The star product and the Kerr oscillator

Conventions. One degree of freedom has operators x̂ and p̂ with [x̂, p̂] = iħ, acting on smooth, rapidly decreasing wave functions. The Weyl map assigns to the function exp(i(ax + bp)), with real a and b, the operator exp(i(ax̂ + bp̂)), and it is extended linearly to Fourier superpositions. Differentiation with respect to a and b at a = b = 0 extends it to polynomials, so that (ax + bp)^n belongs to (ax̂ + bp̂)^n. The function A(x, p) that belongs to  is called the symbol of Â. The Poisson bracket is {A, B} = ∂xA ∂pB − ∂pA ∂xB. Arrows in the bidifferential operator

Λ = ←∂x →∂p − ←∂p →∂x

show on which side a derivative acts, so A Λ B = {A, B}.

PROBLEM 1. The symbol of a product

Show that the symbol of ÂB̂ is A⋆B = A exp(iħΛ/2) B. Show also that Tr(ÂB̂) = ∫ A B dx dp/(2πħ) whenever the trace and the integral exist.

Solution. Take A = exp(i(ax + bp)) and B = exp(i(cx + dp)). The commutator of the two exponents is a number:

[i(ax̂ + bp̂), i(cx̂ + dp̂)] = −iħ(ad − bc).

For such a commutator the Baker–Campbell–Hausdorff formula reads exp(X) exp(Y) = exp(X + Y) exp([X, Y]/2). Hence

ÂB̂ = exp(−iħ(ad − bc)/2) exp(i((a + c)x̂ + (b + d)p̂)).

On the side of the functions, Λ acts on this pair as multiplication by (ia)(id) − (ib)(ic) = −(ad − bc). Therefore

A exp(iħΛ/2) B = exp(−iħ(ad − bc)/2) exp(i((a + c)x + (b + d)p)),

which is the symbol of ÂB̂. Both sides are bilinear in A and B, so the rule carries over to superpositions and, by differentiation, to polynomials. If one factor is a polynomial, the series in Λ terminates. Since operator multiplication is associative, so is ⋆.

For the trace, note that

exp(i(ax̂ + bp̂)) ψ(x) = exp(iax + iħab/2) ψ(x + ħb).

The integral kernel on the diagonal is exp(iax + iħab/2) δ(ħb), and its integral over x is (2π/ħ) δ(a) δ(b). The integral of exp(i(ax + bp)) over dx dp/(2πħ) has the same value. Thus Tr  = ∫ A dx dp/(2πħ). In the trace of a product the delta functions set c = −a and d = −b. Then ad − bc = 0, the phase factor equals 1, and A⋆B may be replaced by AB under the integral.

PROBLEM 2. The Moyal bracket

Find the symbol ⟦A, B⟧ of [Â, B̂]/(iħ), and determine when it equals the Poisson bracket. Check the first correction on x̂³ and p̂³ by direct operator algebra.

Solution. Exchanging the factors changes the sign of Λ, so B⋆A = A exp(−iħΛ/2) B. Subtraction gives

⟦A, B⟧ = (A⋆B − B⋆A)/(iħ) = (2/ħ) A sin(ħΛ/2) B
= {A, B} − (ħ²/24) A Λ³ B + …

For polynomials A and B whose coefficients do not depend on ħ, the difference from the Poisson bracket is therefore O(ħ²). If one factor is a polynomial of degree at most two, Λ³ and all higher odd powers give zero, and ⟦A, B⟧ = {A, B}.

For A = x³ and B = p³ one has {A, B} = 9x²p² and A Λ³ B = 6 · 6 = 36. The fifth and higher powers of Λ vanish, so

⟦x³, p³⟧ = 9x²p² − 3ħ²/2.

For the direct check, move every p̂ to the right with p̂ = −iħ d/dx:

p̂³x̂³ = x̂³p̂³ − 9iħ x̂²p̂² − 18ħ² x̂p̂ + 6iħ³,
[x̂³, p̂³]/(iħ) = 9x̂²p̂² − 18iħ x̂p̂ − 6ħ².

The symbols of the ordered products follow from Problem 1:

x²⋆p² = x²p² + 2iħxp − ħ²/2,  x⋆p = xp + iħ/2.

Inserting them, the terms in xp cancel, and the constants add up to −9ħ²/2 + 9ħ² − 6ħ² = −3ħ²/2, in agreement with the Moyal bracket.

PROBLEM 3. The oscillator

Let J = (x² + p²)/2, where x and p are scaled so that both have the dimension of the square root of an action. Compute J⋆w and w⋆J for a smooth function w. Deduce the symbol of the squared oscillator Hamiltonian and the symbol of the ground-state projector.

Solution. Let φ be the polar angle, x + ip = √(2J) exp(iφ), and let Δ = ∂x² + ∂p². The first order in Λ gives

{J, w} = x ∂pw − p ∂xw = ∂φw.

In the second order the mixed derivative of J vanishes, and what remains is (1/2)(iħ/2)² Δw = −(ħ²/8) Δw. Higher orders vanish because J is quadratic. Hence

J⋆w = (M + (iħ/2) ∂φ) w,  w⋆J = (M − (iħ/2) ∂φ) w,  M = J − (ħ²/8) Δ.

Setting w = J, with ΔJ = 2 and ∂φJ = 0, yields

J⋆J = J² − ħ²/4.

An oscillator of mass m, angular frequency ω, position X and momentum P has H = P²/(2m) + mω²X²/2. With x = √(mω) X and p = P/√(mω) this becomes H = ωJ, and the rescaling leaves Λ unchanged. Therefore

H⋆H = H² − (ħω)²/4.

The ground-state projector ρ̂₀ satisfies Ĵρ̂₀ = (ħ/2)ρ̂₀. Try w₀ = 2 exp(−2J/ħ), for which ∂φw₀ = 0 and Δw₀ = (8J/ħ² − 4/ħ) w₀. Then

J⋆w₀ = J w₀ − (J − ħ/2) w₀ = (ħ/2) w₀.

The operator belonging to w₀ is Hermitian because w₀ is real. The eigenvalue equation confines its range to the nondegenerate ground state, and ∫ w₀ dx dp/(2πħ) = 1 fixes its trace. So w₀ is the symbol of ρ̂₀.

PROBLEM 4. Symbol and evolution equation of the Kerr Hamiltonian

A transmon is modelled as a Kerr oscillator with Hamiltonian ħω₀₁n̂ − (ħK/2) n̂(n̂ − 1), where n̂ = â†â, â = (x̂ + ip̂)/√(2ħ) and K > 0. In the frame rotating at ω₀₁ the Hamiltonian is

Ĥ = −(ħK/2) n̂(n̂ − 1).

The magnitude of the anharmonicity is K/(2π) = 200 MHz. Find the symbol of Ĥ and the equation of motion for the symbol w of the density operator.

Solution. Since n̂ + 1/2 = Ĵ/ħ,

n̂(n̂ − 1) = (Ĵ/ħ)² − 2Ĵ/ħ + 3/4.

Write u = J/ħ. By Problem 3 the symbol of (Ĵ/ħ)² is u² − 1/4, so the symbol of Ĥ is

H = −(ħK/2)(u² − 2u + 1/2).

The vacuum average tests the constant. With w₀ = 2 exp(−2u) and dx dp/(2πħ) → du after integration over the angle, the averages of u and u² are both 1/2. The average of H is then zero, as n̂(n̂ − 1) requires. Replacing the symbol of Ĵ² by J² would put −ħK/8 in its place, an energy error of magnitude h times 25 MHz.

From iħ dρ̂/dt = [Ĥ, ρ̂] follows ∂w/∂t = ⟦H, w⟧. The term linear in Ĵ contributes K ∂φw. For the quadratic term, associativity gives

(J⋆J⋆w − w⋆J⋆J)/(iħ) = [(M + (iħ/2)∂φ)² − (M − (iħ/2)∂φ)²] w/(iħ) = 2M ∂φw.

Here M commutes with ∂φ because J and Δ are invariant under rotations. Multiplying by −K/(2ħ) and adding the linear term gives

∂w/∂t = −K(u − 1) ∂φw + (ħK/8) Δ ∂φw.

The first term is the Poisson bracket {H, w}. The second is the complete Moyal correction, since H has degree four and Λ⁵ gives zero.

PROBLEM 5. The anharmonicity recovered in phase space

Show that wₙ = (x − ip)^n exp(−2J/ħ) is proportional to the symbol of |n⟩⟨0|, and use the evolution equation to obtain its rate of phase.

Solution. The symbol of â† is (x − ip)/√(2ħ). Being linear, it multiplies a function w from the left as

â†: w → [(x − ip) w − (ħ/2)(∂x − i∂p) w]/√(2ħ).

The derivative ∂x − i∂p annihilates (x − ip)^n and turns exp(−2J/ħ) into −2(x − ip)/ħ times itself. Hence â† maps wₙ to 2wₙ₊₁/√(2ħ). Starting from the ground-state projector, n steps produce a multiple of the symbol of |n⟩⟨0|.

Now ∂φwₙ = −in wₙ. The polynomial (x − ip)^n is harmonic and homogeneous of degree n, which gives

ħΔwₙ = (8u − 4(n + 1)) wₙ.

The two parts of the evolution equation become

Poisson part: inK(u − 1) wₙ,
Moyal correction: [−inKu + inK(n + 1)/2] wₙ.

The dependence on u cancels in the sum:

∂wₙ/∂t = (iK/2) n(n − 1) wₙ.

Comparison with the phase factor exp(−i(Eₙ − E₀)t/ħ) of |n⟩⟨0| gives Eₙ − E₀ = −(ħK/2) n(n − 1). The second transition therefore lies below the first by ħK, that is by 200 MHz in frequency. The Poisson part alone does not have wₙ with n ≥ 1 as an eigenfunction, because its factor depends on u.

PROBLEM 6. Coherent state of the transmon: Moyal against Liouville

The oscillator of Problem 4 is prepared at t = 0 in the coherent state |β⟩ with β > 0 and mean quantum number β² = 4. There is no damping. Compute ⟨â⟩ in the rotating frame, first with the full Moyal equation and then with its Poisson part alone. Compare the results at 0.1 ns, at 0.5 ns, and at half and full revival time.

Solution. Put θ = Kt and b = β².

Full evolution. The number amplitudes of |β⟩ are exp(−b/2) βⁿ/√(n!), and Eₙ₊₁ − Eₙ = −ħKn. Thus

⟨â⟩ = β exp(−b) Σₙ (bⁿ/n!) exp(inθ) = β exp[b(exp(iθ) − 1)],
|⟨â⟩|/β = exp[−b(1 − cos θ)].

At T = 2π/K = 5 ns every phase −EₙT/ħ = πn(n − 1) is a multiple of 2π, because n(n − 1) is even. The whole state, and with it w, returns to its initial form.

Liouville evolution. Let α = (x + ip)/√(2ħ) = √u exp(iφ), so that dx dp/(2πħ) = d²α/π. The coherent state is the ground state displaced by an exponential of linear operators. By Problem 1, conjugation with such an operator multiplies each exp(i(ax̂ + bp̂)) by a phase linear in its coefficients, which shifts the argument of the symbol. The initial symbol is therefore 2 exp(−2|α − β|²).

Without the Moyal correction, each point of phase space keeps its u and advances its angle by K(u − 1)t. Hence

⟨â⟩_L = (2/π) ∫ d²α α exp[iθ(|α|² − 1) − 2|α − β|²].

For Re s > 0 the Gaussian integral is

(1/π) ∫ d²α exp(−s|α|² + μα + να*) = (1/s) exp(μν/s).

Differentiate it with respect to μ, then set s = 2 − iθ and μ = ν = 2β. The result is

⟨â⟩_L = β exp(−iθ) (1 − iθ/2)⁻² exp[iθb/(1 − iθ/2)],
|⟨â⟩_L|/β = exp[−2bq/(1 + q)]/(1 + q),  q = θ²/4.

Both factors of the modulus decrease as q grows, so the Liouville amplitude never revives.

How long does the Liouville amplitude follow the full one? The plot shows both moduli, divided by β, on a logarithmic scale against time for K/(2π) = 200 MHz and β² = 4. They stay close during the initial decay, but after half the revival time, 2.50 ns, the Moyal curve climbs back to its initial value at T while the Liouville curve keeps falling.

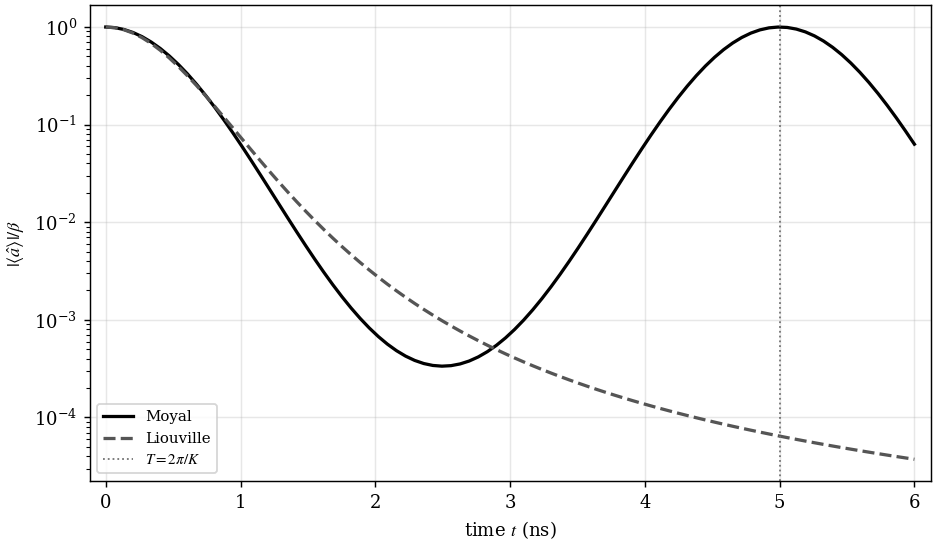

Early times. Expanding the quotient of the two amplitudes gives

⟨â⟩_L/⟨â⟩ = 1 − θ²/4 + O(θ³).

The coefficient of θ² does not contain b. At 0.1 ns, θ²/4 is 0.00395, while the quotient of the moduli, computed from the closed formulas, falls short of 1 by 0.00385.

Values of |⟨â⟩|/β:

t (ns) | Moyal | Liouville
0.1 | 0.969 | 0.965
0.5 | 0.466 | 0.444
2.50 | 3.35 × 10⁻⁴ | 9.72 × 10⁻⁴
5 | 1 | 6.44 × 10⁻⁵

The two calculations share the same initial symbol and the same Hamiltonian symbol. They differ by the term (ħK/8) Δ∂φw alone, so this term produces the revival at 5 ns. The factor ħ in front does not make it small for this state: w varies over distances of order √ħ in x and p, and ħΔw then remains of the order of w.